# Anisotropic spin exchange from frozen orbital order in a $d^9$ fluoride

## Model and claim

With the formal charges K$^+$, Cs$^+$ and F$^-$, the copper of KCuF$_3$ and the silver of Cs$_2$AgF$_4$ are divalent and carry one hole in the $d$ shell. I put this hole in the $e_g$ doublet and study two model lattices whose bonds $a,b,c$ run along $x,y,z$. A simple cubic lattice is my model for KCuF$_3$, and a single square $ab$ layer is my model for Cs$_2$AgF$_4$. The lattices, the orbital pattern and the parameters are premises, and the results belong to these models.

**Orbitals.** I represent the orbital $q_1x^2+q_2y^2+q_3z^2$, with $q_1+q_2+q_3=0$, by the unit vector along $(q_1,q_2,q_3)$. The overlap of two normalised orbitals is then the scalar product of their vectors. The orbitals directed along the bonds are

$$\zeta_a=\frac{(2,-1,-1)}{\sqrt6},\qquad \zeta_b=\frac{(-1,2,-1)}{\sqrt6},\qquad \zeta_c=\frac{(-1,-1,2)}{\sqrt6}.$$

I call $\xi_\gamma$ the $e_g$ orbital orthogonal to $\zeta_\gamma$; for instance $\xi_c=(1,-1,0)/\sqrt2$. On a given bond I drop the index $\gamma$.

**Hopping.** A hole crosses a nearest-neighbour bond with amplitude $-t$ between the two $\zeta$ orbitals of that bond. I set the amplitudes involving $\xi$ to zero, take the same $t$ in all three directions, and leave out ligand states and spin-orbit coupling.

**Interaction.** Two holes on one site repel with $U$ in the same orbital and with $U-2J_H$ in different orbitals. The exchange integral and the pair-transfer integral both equal $J_H$. If $\psi_{\mu\nu}$ is the amplitude for the first hole in orbital $\mu$ and the second in orbital $\nu$, these integrals act on the $2\times2$ matrix $\psi$ as

$$V\psi=(U-2J_H)\,\psi+J_H\,\psi^{T}+J_H\,(\operatorname{tr}\psi)\,\mathbb{1}. \tag{1}$$

Under a real rotation $\psi\to O\psi O^T$ each term transforms like $\psi$, so I can use the same integrals in any real orthonormal basis of the doublet. I require $0<3J_H<U$ and define

$$J=\frac{4t^2}{U},\qquad \eta=\frac{J_H}{U},\qquad r_1=\frac1{1-3\eta},\qquad r_2=r_3=\frac1{1-\eta},\qquad r_4=\frac1{1+\eta}.$$

**Frozen order.** The hole on site $i$ occupies a prescribed orbital $g_i$. Within each $ab$ plane, $g_i$ alternates on a checkerboard between $x^2-z^2$ and $y^2-z^2$:

$$g_A=\frac{(1,0,-1)}{\sqrt2},\qquad g_B=\frac{(0,1,-1)}{\sqrt2}.$$

For a bond $ij$ I define the weight of the directed orbital on each site and a mixed weight,

$$p_i=\langle\zeta|g_i\rangle^2,\qquad w=p_i(1-p_j)+p_j(1-p_i).$$

The scalar products $\zeta_a\cdot g_A=\sqrt3/2$, $\zeta_a\cdot g_B=0$ and $\zeta_c\cdot g_A=\zeta_c\cdot g_B=-\sqrt3/2$, together with the interchange of $x$ and $y$, give the following table.

| Bond | $p$ for $g_A$ | $p$ for $g_B$ | $p_ip_j$ | $w$ |
|---|---|---|---|---|
| $a$ | 3/4 | 0 | 0 | 3/4 |
| $b$ | 0 | 3/4 | 0 | 3/4 |
| $c$ | 3/4 | 3/4 | 9/16 | 3/8 |

Since $g_A$ and $g_B$ have the same weight along $c$, the last row holds whether like or unlike orbitals are stacked on each other.

**Claim.** I write the spin Hamiltonian as $\sum_{\langle ij\rangle}J_{ij}\,\mathbf S_i\cdot\mathbf S_j$, with dimensionless spins $S=1/2$ and each bond counted once, so that a positive coupling is antiferromagnetic. To order $t^2$, with the orbitals frozen and no orbital splitting in the excitation energies, the couplings are

$$J_c=\frac{3J}{32}\big[3(r_3+r_4)-(r_1-r_2)\big],\qquad J_{ab}=-\frac{3J}{16}\,(r_1-r_2). \tag{2}$$

## Route 1: derive the spin-orbital Hamiltonian, then average it

Here I leave the orbitals degenerate, eliminate the charge fluctuations by degenerate perturbation theory, and insert the orbital pattern at the end.

### The two-hole multiplets

Let $d^\dagger_{i\mu\sigma}$ create a hole of spin $\sigma$ in orbital $\mu=\zeta,\xi$. In this basis the hopping on one bond and the interaction on one site are

$$H_t=-t\sum_\sigma\big(d^\dagger_{i\zeta\sigma}d_{j\zeta\sigma}+\text{h.c.}\big),$$

$$H_U=U\sum_\mu n_{\mu\uparrow}n_{\mu\downarrow}+\Big(U-\frac52J_H\Big)n_\zeta n_\xi-2J_H\,\mathbf S_\zeta\cdot\mathbf S_\xi+J_H\big(d^\dagger_{\zeta\uparrow}d^\dagger_{\zeta\downarrow}d_{\xi\downarrow}d_{\xi\uparrow}+\text{h.c.}\big).$$

With one hole in each orbital, $\mathbf S_\zeta\cdot\mathbf S_\xi$ is $1/4$ in the triplet and $-3/4$ in the singlet, which gives the energies $U-3J_H$ and $U-J_H$. The two doubly occupied orbitals $|\zeta\zeta\rangle$ and $|\xi\xi\rangle$ have diagonal energy $U$ and are mixed by $J_H$, so their difference and sum have energies $U\mp J_H$. The four levels are the origin of the four factors $r_n$:

| Two-hole state | Spin | Energy |
|---|---|---|
| $\zeta\xi$ | 1 | $U-3J_H=U/r_1$ |
| $\zeta\xi$ | 0 | $U-J_H=U/r_2$ |
| $(\zeta\zeta-\xi\xi)/\sqrt2$ | 0 | $U-J_H=U/r_3$ |
| $(\zeta\zeta+\xi\xi)/\sqrt2$ | 0 | $U+J_H=U/r_4$ |

### Second order in the hopping

At $t=0$ all states with one hole per site have zero energy. With $P$ the projector on them, the effective Hamiltonian at second order is

$$H_{\rm eff}=-P\,H_t\,H_U^{-1}\,H_t\,P,$$

where the inverse acts on states with one empty and one doubly occupied site. The second hop has to refill the site emptied by the first, so $H_{\rm eff}$ is a sum over bonds. Hopping conserves the total spin of the bond, and I can treat singlet and triplet separately for each orbital configuration.

**Both holes in $\xi$.** Neither hole can move, and the energy shift is zero.

**One hole in $\zeta$, the other in $\xi$.** The $\zeta$ hole hops with amplitude $-t$ and forms the $\zeta\xi$ state of the same total spin on the neighbouring site. The $\xi$ hole cannot leave, so the return hop restores the initial orbital configuration. The shifts are

$$-\frac{t^2}{U-3J_H}=-\frac J4r_1\quad\text{(triplet)},\qquad -\frac{t^2}{U-J_H}=-\frac J4r_2\quad\text{(singlet)}.$$

**Both holes in $\zeta$.** The Pauli principle blocks the hop in the triplet. For the singlet $|s\rangle=(d^\dagger_{i\zeta\uparrow}d^\dagger_{j\zeta\downarrow}-d^\dagger_{i\zeta\downarrow}d^\dagger_{j\zeta\uparrow})|0\rangle/\sqrt2$ I find

$$H_t|s\rangle=-\sqrt2\,t\,\big(|\zeta\zeta\rangle_i+|\zeta\zeta\rangle_j\big).$$

The state $|\zeta\zeta\rangle$ has weight $1/2$ in each of the last two multiplets. The $|\xi\xi\rangle$ component generated by $H_U^{-1}$ cannot hop back. Adding the two sites gives the shift

$$-2\cdot2t^2\cdot\frac12\Big(\frac1{U-J_H}+\frac1{U+J_H}\Big)=-\frac J2(r_3+r_4).$$

None of these processes changes the orbital configuration in the basis $\zeta,\xi$ of the bond, so the shifts determine the whole operator. I introduce the orbital projector $N_i=|\zeta\rangle\langle\zeta|$ on site $i$ and the spin projectors

$$\Pi_T=\mathbf S_i\cdot\mathbf S_j+\frac34,\qquad \Pi_S=\frac14-\mathbf S_i\cdot\mathbf S_j.$$

The $d^9$ spin-orbital Hamiltonian of a bond is then

$$H_{ij}=-\frac J4\big(r_1\Pi_T+r_2\Pi_S\big)\big[N_i(1-N_j)+N_j(1-N_i)\big]-\frac J2(r_3+r_4)\,\Pi_S\,N_iN_j. \tag{3}$$

### The orbital average

I now take the state of the lattice to be an arbitrary spin state times the orbital product $\prod_i|g_i\rangle$. In this state $\langle N_i\rangle=p_i$ and $\langle N_iN_j\rangle=p_ip_j$, so the square bracket in (3) averages to $w$. The coefficient of $\mathbf S_i\cdot\mathbf S_j$ is $+1$ in $\Pi_T$ and $-1$ in $\Pi_S$. Up to a spin-independent constant, the average of (3) is therefore $J_{ij}\,\mathbf S_i\cdot\mathbf S_j$ with

$$J_{ij}=\frac J2(r_3+r_4)\,p_ip_j-\frac J4(r_1-r_2)\,w. \tag{4}$$

Along $c$ the weights are $p_ip_j=9/16$ and $w=3/8$. In the plane they are $p_ip_j=0$ and $w=3/4$. Hence

$$J_c=\frac{9J}{32}(r_3+r_4)-\frac{3J}{32}(r_1-r_2),\qquad J_{ab}=-\frac{3J}{16}(r_1-r_2),$$

which is (2).

## Route 2: variational singlet and triplet of a pinned bond

Here I freeze the orbitals first, with a term in the Hamiltonian, and solve the two-hole Schrödinger problem of one bond by the Rayleigh–Ritz method. I work with spatial wave functions in the basis of the occupied and empty orbitals, and use neither the multiplet table nor the operator (3).

### Setting up the bond

Let $e_k$ be the orbital orthogonal to $g_k$ on site $k=i,j$. A hole in $e_k$ costs an extra energy $\Delta>0$. I expand the directed orbital as

$$\zeta_k=u_k\,g_k+v_k\,e_k,\qquad u_k^2=p_k,\qquad v_k^2=1-p_k.$$

The Hamiltonian is $H=H_0+T$, where $H_0$ contains the splitting $\Delta$ and the interaction (1), and $T$ is the sum of the hopping operators of the two holes. Acting on a single hole, the hopping gives

$$g_i\to-t\,u_i\,\zeta_j,\qquad g_j\to-t\,u_j\,\zeta_i. \tag{5}$$

Spin enters through the symmetry of the spatial wave function, which is even under interchange of the holes for the singlet and odd for the triplet. I call the lowest energies in these two sectors $E_+$ and $E_-$. For small $t$ the four lowest states of the bond are this singlet and this triplet. Spin rotation invariance makes their Hamiltonian a constant plus $J_{ij}\,\mathbf S_i\cdot\mathbf S_j$, and the eigenvalues $1/4$ and $-3/4$ of the scalar product give

$$J_{ij}=E_--E_+.$$

I write $|\mu,\nu\rangle$ for the first hole in $\mu$ and the second in $\nu$. For $\mu\ne\nu$ I define $|\mu\nu\rangle_\pm=(|\mu,\nu\rangle\pm|\nu,\mu\rangle)/\sqrt2$. At $t=0$ the lowest state of each sector is $\Phi_\pm=|g_ig_j\rangle_\pm$, with zero energy.

### The trial functions

Applying (5) to each hole in turn gives

$$T\Phi_\pm=-\frac t{\sqrt2}\Big[u_j\big(|g_i,\zeta_i\rangle\pm|\zeta_i,g_i\rangle\big)+u_i\big(|\zeta_j,g_j\rangle\pm|g_j,\zeta_j\rangle\big)\Big].$$

When I expand $\zeta_k$, the terms with both holes in $g_k$ add in the even sector and cancel in the odd one:

$$T\Phi_+=\sum_k\big(\beta_k|g_ke_k\rangle_++\lambda\,|g_k,g_k\rangle\big),\qquad T\Phi_-=\sum_k\beta_k|g_ke_k\rangle_-.$$

The coefficients are

$$\beta_i=-t\,u_jv_i,\qquad \beta_j=\mp t\,u_iv_j,\qquad \lambda=-\sqrt2\,t\,u_iu_j,$$

with the upper sign in the even sector. In both sectors $\beta_i^2+\beta_j^2=t^2w$, and $\lambda^2=2t^2p_ip_j$.

The trace term of (1) connects $|g_k,g_k\rangle$ to $|e_k,e_k\rangle$, so I include that state too. With real amplitudes $X_k,Y_k,Z_k$, my trial functions are

$$\Psi_-=\Phi_-+\sum_kX_k|g_ke_k\rangle_-,$$

$$\Psi_+=\Phi_++\sum_k\big(X_k|g_ke_k\rangle_++Y_k|g_k,g_k\rangle+Z_k|e_k,e_k\rangle\big).$$

They contain every state of the right symmetry with both holes on one site. This subspace contains $T\Phi_\pm$ and is mapped into itself by $H_0$, so it contains the whole first-order change of the eigenfunction. At fixed $\Delta>0$ the best trial function thus differs from the eigenfunction at order $t^2$. Because the Rayleigh quotient is stationary at an eigenfunction, its minimum gives the energy with an error of order $t^4$.

### Minimisation

The amplitude matrix of $|g_ke_k\rangle_\pm$ is traceless and obeys $\psi^T=\pm\psi$. By (1), its energy including the splitting is

$$\varepsilon_\pm=U-2J_H\pm J_H+\Delta.$$

The states $|g_k,g_k\rangle$ and $|e_k,e_k\rangle$ have diagonal energies $U$ and $U+2\Delta$, and (1) couples them by $J_H$. A single hop separates two holes that share a site, so $T$ has no matrix elements among the added states. The expectation values are therefore

$$\langle\Psi_-|H|\Psi_-\rangle=\sum_k\big(2\beta_kX_k+\varepsilon_-X_k^2\big),$$

$$\langle\Psi_+|H|\Psi_+\rangle=\sum_k\big[2\beta_kX_k+\varepsilon_+X_k^2+2\lambda Y_k+UY_k^2+2J_HY_kZ_k+(U+2\Delta)Z_k^2\big].$$

The quadratic parts are positive definite for $U>3J_H$, so the stationary point is a minimum. The optimal amplitudes are of order $t$ and the norm is $1+O(t^2)$. Dividing by the norm changes the energy at order $t^4$, so at order $t^2$ I minimise the two expressions as they stand. Setting the derivatives to zero gives

$$X_k=-\frac{\beta_k}{\varepsilon_\pm},\qquad Z_k=-\frac{J_H\,Y_k}{U+2\Delta},\qquad Y_k=-\frac{\lambda}{\tilde U},\qquad \tilde U=U-\frac{J_H^2}{U+2\Delta}.$$

Substituting back and summing over the two sites, I obtain

$$E_-=-\frac{t^2w}{\varepsilon_-},\qquad E_+=-\frac{t^2w}{\varepsilon_+}-\frac{4t^2p_ip_j}{\tilde U}.$$

Their difference is

$$J_{ij}(\Delta)=\frac{4t^2}{\tilde U}\,p_ip_j-t^2D\,w,\qquad D=\frac1{U-3J_H+\Delta}-\frac1{U-J_H+\Delta}. \tag{6}$$

With the weights of the alternating pattern this becomes

$$J_c(\Delta)=\frac{9t^2}{4\tilde U}-\frac38\,t^2D,\qquad J_{ab}(\Delta)=-\frac34\,t^2D. \tag{7}$$

Finally I let $\Delta/U\to0$ in these coefficients of $t^2$:

$$\frac{t^2}{\tilde U}\to\frac{t^2U}{U^2-J_H^2}=\frac J8(r_3+r_4),\qquad t^2D\to\frac J4(r_1-r_2).$$

Equation (6) then turns into (4) for arbitrary weights, and (7) turns into (2).

## Consequences

### Signs and sizes

Using $r_1-r_2=2\eta/[(1-\eta)(1-3\eta)]$ and $r_3+r_4=2/(1-\eta^2)$, I rewrite (2) as

$$J_c=\frac{3J}{16}\,\frac{3-10\eta-\eta^2}{(1-\eta^2)(1-3\eta)},\qquad J_{ab}=-\frac{3J}{8}\,\frac{\eta}{(1-\eta)(1-3\eta)}. \tag{8}$$

The planar coupling is ferromagnetic throughout $0<\eta<1/3$. On every planar bond one of the two holes has no $\zeta$ component, which removes the antiferromagnetic term of (4). What remains is the preference of the virtual $\zeta\xi$ pair for the triplet, and it vanishes with $J_H$.

The coupling along $c$ is antiferromagnetic when $3-10\eta-\eta^2>0$, that is, for $\eta<2\sqrt7-5\approx$ 0.292. In that range the ratio of the couplings is

$$\frac{|J_{ab}|}{J_c}=\frac{2\eta(1+\eta)}{3-10\eta-\eta^2},$$

which stays below one for $\eta<\sqrt5-2\approx$ 0.236. For small $\eta$ the leading terms are $J_c\simeq9J/16$ and $J_{ab}\simeq-3J\eta/8$, with ratio $2\eta/3$. The cubic model then consists of strong antiferromagnetic chains joined by weak ferromagnetic bonds. Since $t$ is the same in all directions, this anisotropy comes from the orbital weights.

The anisotropy shrinks as Hund's coupling grows: in the plot of $J_c/J$ and $-J_{ab}/J$ against $\eta$, the planar curve from (2) rises from zero and crosses $J_c$ at $\eta\approx$ 0.236, before $J_c$ changes sign at $\eta\approx$ 0.292. The other two curves show (7) at a fixed splitting $\Delta/U=$ 0.083. They stay close to (2) at small $\eta$, while at larger $\eta$ the splitting visibly weakens the planar coupling and moves the crossing to a higher $\eta$.

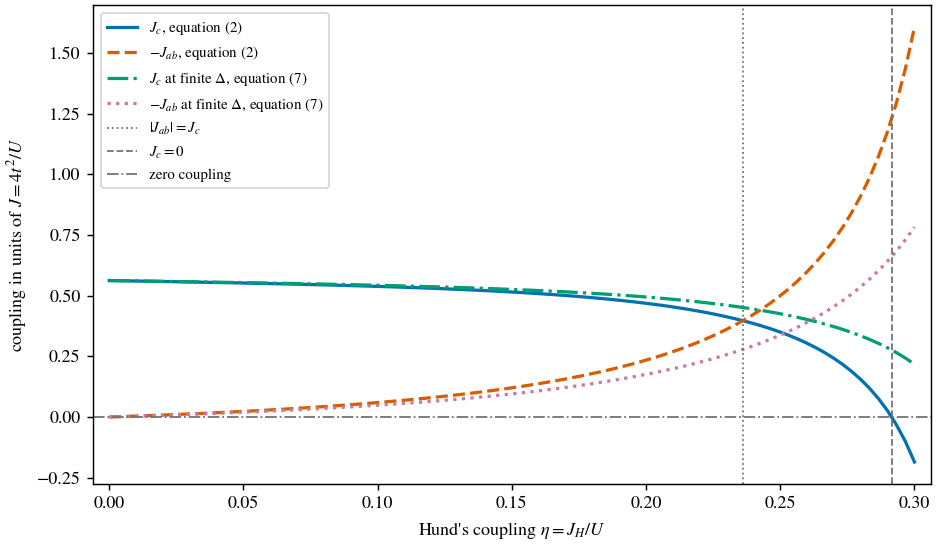

For classical spins and $\eta<2\sqrt7-5$, each planar bond is lowest with parallel spins and each $c$ bond with antiparallel spins. Ferromagnetic planes stacked with alternating direction satisfy all bonds at once. This arrangement, called A-type order, is therefore the classical ground state of the cubic model.

### The ferromagnetic layer

The single layer has no $c$ bonds, and its spin Hamiltonian contains $J_{ab}$ alone. The largest eigenvalue of $\mathbf S_i\cdot\mathbf S_j$ is $1/4$, and the fully polarised state attains it on every bond. For $J_{ab}<0$ this state is thus a ground state of the quantum spin layer.

To find how far the ferromagnetism depends on the chosen pattern, I let the two sublattices carry

$$g_\pm=\cos\frac\theta2\,\zeta_c\pm\sin\frac\theta2\,\xi_c,\qquad 0\le\theta\le\pi.$$

At $\theta=\pi/3$ these are $g_B$ and $g_A$ up to sign. From $\zeta_a\cdot\zeta_c=-1/2$ and $\zeta_a\cdot\xi_c=\sqrt3/2$, the weights on an $a$ bond are $p_\pm=\cos^2(\theta/2\pm\pi/3)$, and on a $b$ bond they are interchanged. It follows that $p_+p_-=(\cos\theta-1/2)^2/4$ and $w=7/8-(\cos^2\theta)/2$. Equation (4) gives

$$J_{ab}(\theta)=\frac J8\Big[(r_3+r_4)\Big(\cos\theta-\frac12\Big)^2-(r_1-r_2)\Big(\frac74-\cos^2\theta\Big)\Big].$$

With $\rho=(r_1-r_2)/(r_3+r_4)$, the bracket is negative between its two zeros,

$$\cos\theta=\frac{1\pm\sqrt{6\rho+7\rho^2}}{2(1+\rho)}. \tag{9}$$

Both zeros lie in the allowed range of $\theta$ for $\rho<1/3$. As $\eta\to0$ they merge at $\theta=\pi/3$, so Hund's coupling sets the width of the ferromagnetic window.

### Numbers for a model fluoride

I take the assumed parameters $U=$ 6 eV, $J_H=$ 0.6 eV, $t=$ 0.3 eV and $\Delta=$ 0.5 eV. They give $J=$ 60 meV and $\eta=$ 0.10. For comparison with both routes I also diagonalise the bond Hamiltonian $H_0+T$ numerically in its ten even and six odd spatial states, and take the difference of the two lowest energies.

| Method | $J_c$ (meV) | $J_{ab}$ (meV) |
|---|---|---|
| Route 1, equation (2) | 32.3 | −3.57 |
| Route 2 at finite $\Delta$, equation (7) | 32.6 | −2.92 |
| Diagonalisation of the bond | 33.2 | −2.95 |

Equation (2) gives $|J_{ab}|/J_c=$ 0.111 for this model. By (9), the model layer is ferromagnetic for $\theta$ between 27° and 91°.

## What each route assumes

### Shared premises

Both routes use one hole per site, the interaction (1), hopping between directed orbitals with a single amplitude $t$, and a prescribed static orbital pattern. Both stop at order $t^2$, with $t$ small compared with the lowest charge excitation energy. Their agreement therefore checks the elimination of the charge fluctuations within this model. Neither route derives the orbital pattern.

### Route 1

Route 1 assumes degenerate orbitals in the intermediate states, so that its denominators are the bare multiplet energies, and it requires $t\ll U-3J_H$. Up to (3) it makes no assumption about the orbital state. The average then adds the premise that the orbitals form a product state that does not respond to the spins.

The operator (3) does not enforce that premise. On an isolated bond with free orbitals, its lowest triplet is the $\zeta\xi$ configuration at $-Jr_1/4$ and its lowest singlet is the $\zeta\zeta$ configuration at $-J(r_3+r_4)/2$. For my parameters these energies are −21.4 meV and −60.6 meV, so the free bond is a singlet. The ferromagnetic sign of $J_{ab}$ thus rests on holding the orbitals in the pattern.

To see how strongly they must be held, I add the splitting $\Delta$ to (3) on an $a$ bond with $g_i=g_A$ and $g_j=g_B$. Since $g_B$ is the $\xi$ orbital of this bond, $N_j$ is conserved, and I take $N_j=0$. With $p=3/4$, site $i$ is described in the basis $g_i,e_i$ by

$$\begin{pmatrix}-Kp&-K\sqrt{p(1-p)}\\-K\sqrt{p(1-p)}&\Delta-K(1-p)\end{pmatrix},$$

where $K=Jr_1/4$ for the triplet and $K=Jr_2/4$ for the singlet. The trace is $\Delta-K$ and the determinant is $-pK\Delta$, so the lower eigenvalue is

$$\frac{\Delta-K}{2}-\sqrt{\frac{(\Delta-K)^2}{4}+pK\Delta}=-pK-p(1-p)\frac{K^2}{\Delta}+O\Big(\frac{K^3}{\Delta^2}\Big).$$

The first term is the orbital average. The second is the relaxation of the orbital, which differs between triplet and singlet and multiplies $J_{ab}$ by $1+J(r_1+r_2)/(16\Delta)$. For my parameters the added fraction is 0.019. All the energy shifts in (3) are bounded in size by $Jr_1$, so $Jr_1\ll\Delta$ is a sufficient condition for freezing the orbitals of a bond in any direction.

### Route 2

Route 2 assumes a static, spin-independent splitting $\Delta$ that is the same on both sites and unchanged when a second hole arrives. The factorised orbital state is then the ground state at $t=0$ and needs no separate premise. The trial functions omit the states with one hole on each site and an excited orbital. These states lie at $\Delta$ or $2\Delta$ and are reached by two hops, so their omission is again the condition $Jr_1\ll\Delta$. The passage from one bond to the lattice uses the additivity of the bond energies at order $t^2$.

This route places no upper bound on $\Delta/U$. From (7), the planar coupling at finite splitting is

$$\frac{J_{ab}(\Delta)}{J_{ab}(0)}=\frac1{(1+r_1\Delta/U)(1+r_2\Delta/U)}.$$

The splitting weakens the ferromagnetic coupling without changing its sign, and for my parameters the factor is 0.818. To recover (2), I need the additional premise $\Delta\ll U-3J_H$.

### Where the routes meet

Combining the two corrections, each to first order, I find for a planar bond

$$\frac{E_--E_+}{J_{ab}}\simeq1+(r_1+r_2)\Big(\frac{J}{16\Delta}-\frac{\Delta}{U}\Big),$$

with $J_{ab}$ taken from (2). The term in $J/\Delta$ fixes the order of the limits: $t$ has to go to zero before $\Delta$ does. Both routes give (2) in the window

$$Jr_1\ll\Delta\ll U-3J_H.$$

As a check inside this window I keep $\eta$ and take the assumed ratios $t/U=$ 0.0003 and $\Delta/U=$ 0.0002. Diagonalising the bond gives $J_c/J=$ 0.5387 and $J_{ab}/J=$ −0.05951, against 0.5384 and −0.05952 from (2).